\section*{Question}

\textbf{Frozen phonons: is the energy $\frac14M\omega^2u^2$ or $\frac12M\omega^2u^2$, and how large should $u$ be?}

I want to compute two longitudinal phonons of bcc niobium by freezing in a displacement $u\cos(\mathbf q\cdot\mathbf R)$: the mode at $\mathbf q=\frac{2\pi}{a}(\frac23,\frac23,\frac23)$ and the one at the zone-boundary point H. Which prefactor converts the energy per cell into a frequency? Why should the result agree with density functional perturbation theory (DFPT), which moves no atom by a finite amount? And since my forces carry numerical noise, I cannot let $u$ go to zero, so which $u$ is best?

\section*{Answer}

The prefactor is $\frac14$ for your first mode and $\frac12$ at H, because at H the vector $2\mathbf q$ belongs to the reciprocal lattice. The curvature of the frozen-phonon energy per cell at $u=0$, divided by the mean of $\cos^2(\mathbf q\cdot\mathbf R)$ over the sites ($\frac12$ for your first mode, 1 at H), is the force constant that DFPT computes. For a central difference of forces with error bound $\delta F$, the best step is $(3\,\delta F/|\Phi_4|)^{1/3}$, where $\Phi_4$ is the quartic coefficient of the mode. Here is the derivation.

\subsection*{1. Premises}

\begin{enumerate}
\item The crystal has one atom of mass $M$ at each site $\mathbf R$ of a Bravais lattice, and $N$ primitive cells with periodic boundary conditions. The wavevector $\mathbf q$ is one of the $N$ allowed ones (it is commensurate) and is not a reciprocal-lattice vector.
\item The nuclei move on the Born--Oppenheimer surface $E$, taken as the minimum of the Kohn--Sham free energy at fixed electron number and fixed, nonzero Fermi--Dirac width, plus the ion--ion energy $E_{\rm ii}$. The electrons are not spin polarised, and exchange and correlation are described by a functional of the density.
\item Each ion acts on the electrons through a local potential $v_{\rm ion}$, which includes its periodic images. The orbitals are expanded in a finite plane-wave basis that does not move with the atoms.
\item The minimising state depends smoothly on the displacements $\mathbf u_{\mathbf R}$ and has the symmetry of the lattice when they vanish. Its linearised self-consistency equations have a unique solution.
\end{enumerate}

The frozen pattern has amplitude $u$, a real unit polarisation vector $\mathbf e$ and a phase $\varphi$:
\begin{equation}\label{pattern}
\mathbf u_{\mathbf R}=u\,c_{\mathbf R}\,\mathbf e,\qquad c_{\mathbf R}=\cos(\mathbf q\cdot\mathbf R+\varphi).
\end{equation}
Its energy per cell is $W(u)=[E(u)-E(0)]/N$. Your pattern has $\varphi=0$.

\subsection*{2. The harmonic energy of the pattern}

Every site is a centre of inversion, so the forces vanish in the undisplaced crystal and the expansion of $E$ begins at second order:
\begin{equation}\label{harm}
E-E(0)=\frac12\sum_{\mathbf R,\mathbf R'}\mathbf u_{\mathbf R}\cdot S(\mathbf R-\mathbf R')\,\mathbf u_{\mathbf R'}+O(u^3).
\end{equation}
By translation symmetry, the force-constant matrix $S$ depends on the difference of the two sites. Inversion gives $S(-\mathbf R)=S(\mathbf R)$, and the symmetry of second derivatives gives $S(-\mathbf R)=S(\mathbf R)^{T}$. The Fourier transform
\begin{equation}\label{dyn}
D(\mathbf q)=\sum_{\mathbf R}S(\mathbf R)\,e^{-i\mathbf q\cdot\mathbf R}=\sum_{\mathbf R}S(\mathbf R)\cos(\mathbf q\cdot\mathbf R)
\end{equation}
is therefore real, symmetric and even in $\mathbf q$. Inserting a plane wave into Newton's equations gives $D(\mathbf q)\,\mathbf e=M\omega^2\mathbf e$, and the eigenvectors can be chosen real.

The cosine in \eqref{pattern} is a sum of waves with wavevectors $\mathbf q$ and $-\mathbf q$, and both have the same $D$. Hence $\sum_{\mathbf R'}S(\mathbf R-\mathbf R')\,c_{\mathbf R'}=D(\mathbf q)\,c_{\mathbf R}$, and \eqref{harm} becomes
\begin{equation}\label{quad}
W(u)=\frac12\,w\,u^2\;\mathbf e\cdot D(\mathbf q)\,\mathbf e+O(u^3),\qquad w=\frac1N\sum_{\mathbf R}c_{\mathbf R}^2 .
\end{equation}

To evaluate $w$, define $\Delta(\mathbf k)=N^{-1}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}$ for an allowed wavevector $\mathbf k$. If $\mathbf k$ is a reciprocal-lattice vector, each term is 1 and $\Delta=1$. Otherwise there is a lattice vector $\mathbf R_0$ with $e^{i\mathbf k\cdot\mathbf R_0}\neq1$. Shifting all sites by $\mathbf R_0$ permutes the terms of the sum but also multiplies it by this factor, so $\Delta=0$. With $\cos^2x=\frac12(1+\cos2x)$,
\begin{equation}\label{weight}
w=\frac12\left[1+\Delta(2\mathbf q)\cos2\varphi\right].
\end{equation}
When $\Delta(2\mathbf q)=1$, the pattern is $c_{\mathbf R}=\pm\cos\varphi$. The phase then merely rescales the amplitude, and we set $\varphi=0$. For an eigenvector $\mathbf e$ the harmonic energy per cell is
\begin{equation}\label{energy}
W(u)=\begin{cases}\frac14M\omega^2u^2, & 2\mathbf q\ \text{not in the reciprocal lattice},\\[4pt] \frac12M\omega^2u^2, & 2\mathbf q\ \text{in the reciprocal lattice}.\end{cases}
\end{equation}
Both lines equal $\frac12M\omega^2$ times the mean square displacement $wu^2$ of an atom.

For bcc with cube edge $a$, the sites are $\mathbf R=\frac a2(l_1,l_2,l_3)$, with the three integers all even or all odd. The sum $p=l_1+l_2+l_3$ takes every integer value and numbers the (111) planes. For $\mathbf q=\frac{2\pi}{a}\xi(1,1,1)$ we have $\mathbf q\cdot\mathbf R=\pi\xi p$, so a multiple $j\mathbf q$ is a reciprocal-lattice vector when $j\xi$ is an even integer. Your first mode has $\xi=\frac23$: here $2\mathbf q$ is not in the reciprocal lattice, but $3\mathbf q$ is. The point H has $\xi=1$, and $2\mathbf q$ is in the reciprocal lattice. The threefold rotation about [111] commutes with $D(\mathbf q)$ on this line, so its axis $\mathbf e=(1,1,1)/\sqrt3$ is an eigenvector, the longitudinal one.

\subsection*{3. Equivalence to DFPT}

We now compute the same curvature from the electronic problem. In terms of the one-particle density matrix $\rho$ and its density $n$,
\begin{equation}\label{ks}
\begin{aligned}
E(u)&=\min_{\rho}\Big\{\mathcal A[\rho]+\int n\,v_u\,d^3r\Big\}+E_{\rm ii}(u),\\
v_u(\mathbf r)&=\sum_{\mathbf R}v_{\rm ion}(\mathbf r-\mathbf R-u\,c_{\mathbf R}\mathbf e).
\end{aligned}
\end{equation}
The functional $\mathcal A$ contains the kinetic, Hartree, exchange--correlation and entropy terms, and integrals run over all $N$ cells. By premise 3, $\mathcal A$ has no explicit dependence on $u$. The bracket is stationary under changes of $\rho$ that conserve the electron number, so the implicit dependence drops out of the first derivative. This is the Hellmann--Feynman theorem:
\begin{equation}\label{hf}
E'(u)=\int n_u\,\frac{\partial v_u}{\partial u}\,d^3r+E_{\rm ii}'(u).
\end{equation}
Let a superscript $(j)$ denote the $j$th derivative with respect to $u$ at $u=0$. A second differentiation gives
\begin{equation}\label{second}
E^{(2)}=\int n^{(1)}v^{(1)}\,d^3r+\int n^{(0)}v^{(2)}\,d^3r+E_{\rm ii}^{(2)} .
\end{equation}

\textbf{The density response.} The self-consistent density matrix is $\rho=f(H-\mu)$, where $f$ is the Fermi--Dirac function, $H$ the Kohn--Sham Hamiltonian and $\mu$ the chemical potential. The first derivative of $H$ is the potential $h=v^{(1)}+Kn^{(1)}$. Here $K$ is the integral operator whose kernel is the second functional derivative of the Hartree and exchange--correlation energy.

Take the unperturbed eigenstates $\psi_i$, with energies $\epsilon_i$ and occupations $f_i$. Differentiating $[H,\rho]=0$ gives $(\epsilon_i-\epsilon_j)\rho^{(1)}_{ij}=(f_i-f_j)h_{ij}$. Within a degenerate level, choose states that diagonalise $h$. Their energies change at the rate $h_{ii}$, and their occupations at the rate $f'(\epsilon_i-\mu)(h_{ii}-\mu^{(1)})$. Both cases are contained in
\begin{equation}\label{rho1}
\rho^{(1)}_{ij}=L_{ij}\big(h_{ij}-\mu^{(1)}\delta_{ij}\big),\qquad L_{ij}=\frac{f_i-f_j}{\epsilon_i-\epsilon_j},
\end{equation}
where $L_{ij}=f'(\epsilon_i-\mu)$ for equal energies.

Differentiating $v_u$ splits the perturbation into two parts:
\begin{equation}\label{vq}
\begin{aligned}
v^{(1)}&=\tfrac12\big(e^{i\varphi}v_{\mathbf q}+e^{-i\varphi}v_{\mathbf q}^*\big),\\
v_{\mathbf q}(\mathbf r)&=-\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}\,\mathbf e\cdot\nabla v_{\rm ion}(\mathbf r-\mathbf R).
\end{aligned}
\end{equation}
A translation of $\mathbf r$ by $\mathbf R$ multiplies $v_{\mathbf q}$ by $e^{i\mathbf q\cdot\mathbf R}$. The linearised equations commute with lattice translations, so we can solve for each part separately with a response of the same wavevector. Such a potential connects a Bloch state at $\mathbf k$ to states at $\mathbf k+\mathbf q$ and has no diagonal elements. The electron number is then conserved with $\mu^{(1)}=0$, and by premise 4 the solution constructed in this way is the solution. Equation \eqref{rho1} gives
\begin{equation}\label{dfpt}
\begin{aligned}
n_{\mathbf q}(\mathbf r)&=\sum_{\mathbf k,m,m'}L_{m'\mathbf k+\mathbf q,\,m\mathbf k}\,\langle\psi_{m'\mathbf k+\mathbf q}|h_{\mathbf q}|\psi_{m\mathbf k}\rangle\,\psi_{m'\mathbf k+\mathbf q}(\mathbf r)\,\psi^*_{m\mathbf k}(\mathbf r),\\
h_{\mathbf q}&=v_{\mathbf q}+Kn_{\mathbf q},
\end{aligned}
\end{equation}
where the band indices include spin. These are the DFPT equations, written as a sum over states.

Abbreviate the first line as $n_{\mathbf q}=\chi_0h_{\mathbf q}$. Since $L_{ij}$ is real and symmetric, so is the kernel $\chi_0$, and so is the full response $\chi=(1-\chi_0K)^{-1}\chi_0$, which gives $n_{\mathbf q}=\chi v_{\mathbf q}$. It follows that $n^{(1)}=\frac12(e^{i\varphi}n_{\mathbf q}+e^{-i\varphi}n_{\mathbf q}^*)$ and that $\int v_{\mathbf q}^*n_{\mathbf q}\,d^3r$ is real.

\textbf{The three terms of the curvature.} The first term of \eqref{second} is
\begin{equation}\label{first}
\int n^{(1)}v^{(1)}d^3r=\frac12\int v_{\mathbf q}^*n_{\mathbf q}\,d^3r+\frac12\,{\rm Re}\Big[e^{2i\varphi}\int v_{\mathbf q}n_{\mathbf q}\,d^3r\Big].
\end{equation}
The last integrand gains a factor $e^{2i\mathbf q\cdot\mathbf R}$ from cell to cell, so its integral is proportional to $\Delta(2\mathbf q)$. If $\Delta(2\mathbf q)=1$, then $e^{i\mathbf q\cdot\mathbf R}=\pm1$, the potential $v_{\mathbf q}$ is real, and the two integrals coincide. By \eqref{weight}, the right side is $w\int v_{\mathbf q}^*n_{\mathbf q}\,d^3r$ in either case.

In the second term, $v^{(2)}=\sum_{\mathbf R}c_{\mathbf R}^2\,(\mathbf e\cdot\nabla)^2v_{\rm ion}(\mathbf r-\mathbf R)$. Because $n^{(0)}$ is lattice periodic, each site contributes the same integral, with total weight $Nw$.

For the third term, note that $E_{\rm ii}$ has the symmetries used in Section 2. It therefore obeys \eqref{quad} with a matrix $D_{\rm ii}$ of its own. Adding the three terms gives
\begin{equation}\label{equiv}
\begin{aligned}
\frac{W''(0)}{w}={}&\frac1N\int v_{\mathbf q}^*n_{\mathbf q}\,d^3r+\int n^{(0)}(\mathbf e\cdot\nabla)^2v_{\rm ion}\,d^3r\\
&+\mathbf e\cdot D_{\rm ii}(\mathbf q)\,\mathbf e .
\end{aligned}
\end{equation}
The right side is the DFPT force constant, and it contains neither $\varphi$ nor $w$. The left side is $\mathbf e\cdot D(\mathbf q)\,\mathbf e$ by \eqref{quad}. The direction $\mathbf e$ was arbitrary, and a real symmetric matrix is fixed by its quadratic form. The two methods thus yield the same matrix $D(\mathbf q)$ and the same frequencies in the limit $u\to0$.

Both sides are derivatives of the one function \eqref{ks}. The equality therefore presupposes the same functional, potentials, basis and Fermi--Dirac width. It also presupposes that the supercell is sampled at the same $N$ wavevectors, folded into its smaller zone.

\subsection*{4. Finite amplitude}

Let $\mathbf e$ again be an eigenvector, and define the coefficients of the mode by $\Phi_j=W^{(j)}/w$:
\begin{equation}\label{taylor}
\frac{W(u)}{w}=\frac{\Phi_2}{2}u^2+\frac{\Phi_3}{6}u^3+\frac{\Phi_4}{24}u^4+\dots,\qquad \Phi_2=M\omega^2 .
\end{equation}

The cubic term contains three factors of the pattern, each a sum of two exponentials. Translating the three sites together leaves the cubic force constants unchanged, so the sum over this translation produces $\Delta(\pm\mathbf q)$, which is zero, or $\Delta(\pm3\mathbf q)$. The term thus has the form $\Delta(3\mathbf q)\,u^3\,{\rm Re}(Ze^{3i\varphi})$, with $Z$ independent of $\varphi$. Inversion replaces $\mathbf u_{\mathbf R}$ by $-\mathbf u_{-\mathbf R}$, that is, $(u,\varphi)$ by $(-u,-\varphi)$, and leaves the energy unchanged. This forces ${\rm Re}\,Z=0$, so
\begin{equation}\label{cubic}
\Phi_3\propto\Delta(3\mathbf q)\,\sin3\varphi .
\end{equation}
At H there is no cubic term. At $\xi=\frac23$ it vanishes for the cosine pattern but is allowed for the sine pattern, $\varphi=-\pi/2$, in which one (111) plane in three stays at rest and the other two move in opposite directions.

Now project the atomic forces $\mathbf F_{\mathbf R}=-\partial E/\partial\mathbf u_{\mathbf R}$ onto the pattern. By the chain rule,
\begin{equation}\label{force}
\begin{aligned}
F(u)&=\frac{1}{Nw}\sum_{\mathbf R}c_{\mathbf R}\,\mathbf e\cdot\mathbf F_{\mathbf R}=-\frac{W'(u)}{w}\\
&=-\Phi_2u-\frac{\Phi_3}{2}u^2-\frac{\Phi_4}{6}u^3-\dots
\end{aligned}
\end{equation}
With this normalisation the same formula serves both cases of \eqref{energy}. The one-sided quotient $-F(u)/u$ has the leading error $\Phi_3u/2$. In the difference of the forces at $u$ and $-u$, all even powers cancel:
\begin{equation}\label{central}
\widehat\Phi(u)=-\frac{F(u)-F(-u)}{2u}=\Phi_2+\frac{\Phi_4}{6}u^2+O(u^4).
\end{equation}
The corresponding estimate from energies follows from \eqref{taylor}:
\begin{equation}\label{esym}
\frac{W(u)+W(-u)}{wu^2}=\Phi_2+\frac{\Phi_4}{12}u^2+O(u^4).
\end{equation}

\subsection*{5. The best step}

Assume that each computed value of the projected force $F$ is wrong by at most $\delta F$, independently of $u$. Assume also that $\Phi_4\neq0$, and keep the leading truncation term of \eqref{central}. In the worst case the two force errors have opposite signs, so that they shift $\widehat\Phi$ by $2\,\delta F/(2u)$, in the same direction as the truncation term. For $u>0$ the error bound is then
\begin{equation}\label{bound}
B(u)=\frac{|\Phi_4|}{6}u^2+\frac{\delta F}{u}.
\end{equation}
This function is convex and diverges at both ends of its range, so its stationary point is its minimum. The condition $B'(u)=|\Phi_4|u/3-\delta F/u^2=0$ gives
\begin{equation}\label{best}
u_*=\left(\frac{3\,\delta F}{|\Phi_4|}\right)^{1/3},\qquad B_*=B(u_*)=\frac{3\,\delta F}{2u_*}=\frac12\left(9\,|\Phi_4|\,\delta F^2\right)^{1/3}.
\end{equation}
At this step the truncation term is half the noise term. Reducing the noise by a factor of 8 halves the best step and divides the bound by 4. For a stable mode, $\omega=\sqrt{\Phi_2/M}$, so the relative error of the frequency is bounded by $B_*/(2\Phi_2)$ to first order in $B_*$.

If the two force errors are instead independent, with zero mean and standard deviation $\sigma$, the mean square error of $\widehat\Phi$ is $\Phi_4^2u^4/36+\sigma^2/(2u^2)$. Its derivative vanishes at $u^6=9\sigma^2/\Phi_4^2$, which is the step in \eqref{best} with $\sigma$ in place of $\delta F$.

\subsection*{6. Illustration: a bcc model fitted to niobium}

Join first and second neighbours by bonds. A bond along the vector $\mathbf d$, with unit vector $\hat{\mathbf d}$, is assigned the stretch $x=\hat{\mathbf d}\cdot(\mathbf u_{\mathbf R+\mathbf d}-\mathbf u_{\mathbf R})$ and the assumed Morse energy
\begin{equation}\label{morse}
V_s(x)=\frac{\kappa_s}{2b^2}\left(1-e^{-bx}\right)^2,
\end{equation}
where $s=1,2$ labels the neighbour shell. Its second, third and fourth derivatives at $x=0$ are $\kappa_s$, $-3b\kappa_s$ and $7b^2\kappa_s$. The assumed parameters of the model are $a=3.3$~\AA, $b=1.5$~\AA$^{-1}$ and the noise bound $\delta F=0.1$~meV/\AA. The mass is $M=92.906$~amu. All results below belong to this model.

\textbf{Stiffnesses.} For these bonds \eqref{dyn} gives, as a sum over the 14 neighbours,
\begin{equation}\label{modeldyn}
\mathbf e\cdot D(\mathbf q)\,\mathbf e=\sum_{\mathbf d}\kappa_{\mathbf d}\,(\mathbf e\cdot\hat{\mathbf d})^2\,(1-\cos\mathbf q\cdot\mathbf d).
\end{equation}
For a long longitudinal wave, the mass density $2M/a^3$ times the squared sound speed is therefore $a^{-3}\sum_{\mathbf d}\kappa_{\mathbf d}\,d^2(\mathbf e\cdot\hat{\mathbf d})^4$. We match this to the longitudinal moduli of a cubic elastic medium along [100] and [111]:
\begin{equation}\label{fit}
\frac{2\kappa_1}{3a}+\frac{2\kappa_2}{a}=C_{11},\qquad \frac{14\kappa_1}{9a}+\frac{2\kappa_2}{3a}=\frac{C_{11}+2C_{12}+4C_{44}}{3}.
\end{equation}
The solution is $\kappa_1=a(C_{12}+2C_{44})/2$ and $\kappa_2=aC_{11}/2-\kappa_1/3$. The compiled room-temperature values for niobium listed by Blaschke are $C_{11}=246.5$~GPa, $C_{12}=134.5$~GPa and $C_{44}=28.73$~GPa. They give $\kappa_1=1.98$~eV/\AA$^2$ and $\kappa_2=1.88$~eV/\AA$^2$.

\textbf{Frozen patterns.} Each atom has seven bonds leading to higher planes. One first-neighbour bond reaches plane $p+3$ with $\mathbf e\cdot\hat{\mathbf d}=1$, and three reach $p+1$ with $\mathbf e\cdot\hat{\mathbf d}=\frac13$. Three second-neighbour bonds reach $p+2$ with $\mathbf e\cdot\hat{\mathbf d}=1/\sqrt3$.

At $\xi=\frac23$ take the sine pattern, $c_p=0,\frac{\sqrt3}{2},-\frac{\sqrt3}{2}$, which has a cubic term. Averaging the bond energies over the three planes gives
\begin{equation}\label{wl}
W=2V_1\!\Big(\frac{u}{2\sqrt3}\Big)+V_1\!\Big(-\frac{u}{\sqrt3}\Big)+2V_2\!\Big(-\frac u2\Big)+V_2(u).
\end{equation}
Differentiating and dividing by $w=\frac12$,
\begin{equation}\label{phil}
\Phi_2=\kappa_1+3\kappa_2,\quad \Phi_3=\frac b2\big(\sqrt3\,\kappa_1-9\kappa_2\big),\quad \Phi_4=\frac74b^2(\kappa_1+9\kappa_2).
\end{equation}
At H the pattern is $c_p=(-1)^p$, with $w=1$, and the second-neighbour bonds are unstretched:
\begin{equation}\label{wh}
W=\frac12\big[V_1(2u)+V_1(-2u)\big]+\frac32\Big[V_1\!\Big(\frac{2u}{3}\Big)+V_1\!\Big(-\frac{2u}{3}\Big)\Big].
\end{equation}
This gives $\Phi_2=\frac{16}{3}\kappa_1$, $\Phi_3=0$ and $\Phi_4=7b^2\kappa_1\big[2^4+3(\frac23)^4\big]$.

The analytic second derivative \eqref{modeldyn}, which involves no finite displacement, reads along this line
\begin{equation}\label{disp}
M\omega^2=2\kappa_1(1-\cos3\pi\xi)+\tfrac23\kappa_1(1-\cos\pi\xi)+2\kappa_2(1-\cos2\pi\xi).
\end{equation}
It equals $\kappa_1+3\kappa_2$ at $\xi=\frac23$ and $\frac{16}{3}\kappa_1$ at $\xi=1$, in agreement with both frozen patterns.

\textbf{Numbers.} In the table, $u_{\rm full}$ minimises $|\widehat\Phi(u)-\Phi_2|+\delta F/u$ with the unexpanded energies \eqref{wl} and \eqref{wh}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $\xi=\frac23$, sine pattern & H \\
\hline
$\Phi_2$ (eV/\AA$^2$) & $7.62$ & $10.5$ \\
$\omega/2\pi$ (THz) & $4.48$ & $5.27$ \\
$\Phi_3$ (eV/\AA$^3$) & $-10.1$ & $0$ \\
$\Phi_4$ (eV/\AA$^4$) & $74.4$ & $517$ \\
$u_*$ (\AA) & $0.0159$ & $0.00834$ \\
$u_{\rm full}$ (\AA) & $0.0159$ & $0.00834$ \\
$B_*/\Phi_2$ (\%) & $0.124$ & $0.171$ \\
$[W(u_*)+W(-u_*)]/(2M\omega^2u_*^2)$ & $0.25005$ & $0.50014$ \\
\hline
\end{tabular}
\end{center}

The last row shows the prefactors $\frac14$ and $\frac12$ of \eqref{energy}, with the quartic correction of \eqref{esym}. For both modes $u_*$ agrees with $u_{\rm full}$ to better than one part in a thousand, and the step is smaller at H because $\Phi_4$ is larger there. For the sine pattern at $\xi=\frac23$, the one-sided quotient at the step $u_*$ misses $\Phi_2$ by $1.02$\% even without noise, which exceeds the whole bound of the central difference. With the central difference at $u_*$, the frequency error of the model is bounded by $0.062$\% at $\xi=\frac23$ and by $0.085$\% at H.

The central difference for both modes is compared in the figure with the one-sided quotient for the sine pattern at $\xi=\frac23$: each curve is the truncation error from the unexpanded energies plus the noise term $\delta F/u$, divided by $\Phi_2$, for $\delta F=0.1$~meV/\AA. The bounds of the central difference fall as $1/u$ while noise dominates, pass through their minima at the marked steps $u_*$, and then rise as $u^2$. The truncation error of the one-sided quotient grows linearly in $u$ because of the cubic term, so its bound turns upward at a smaller step and has a much higher minimum.

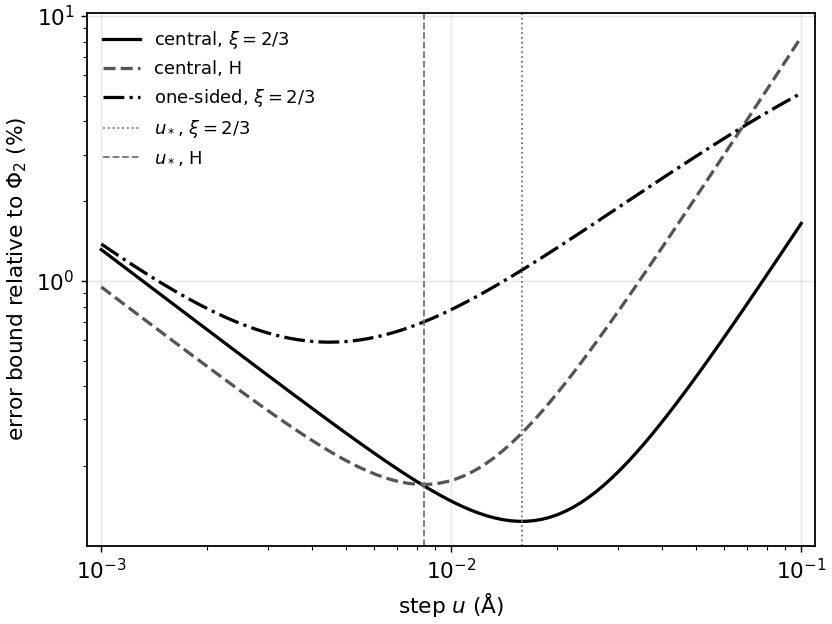

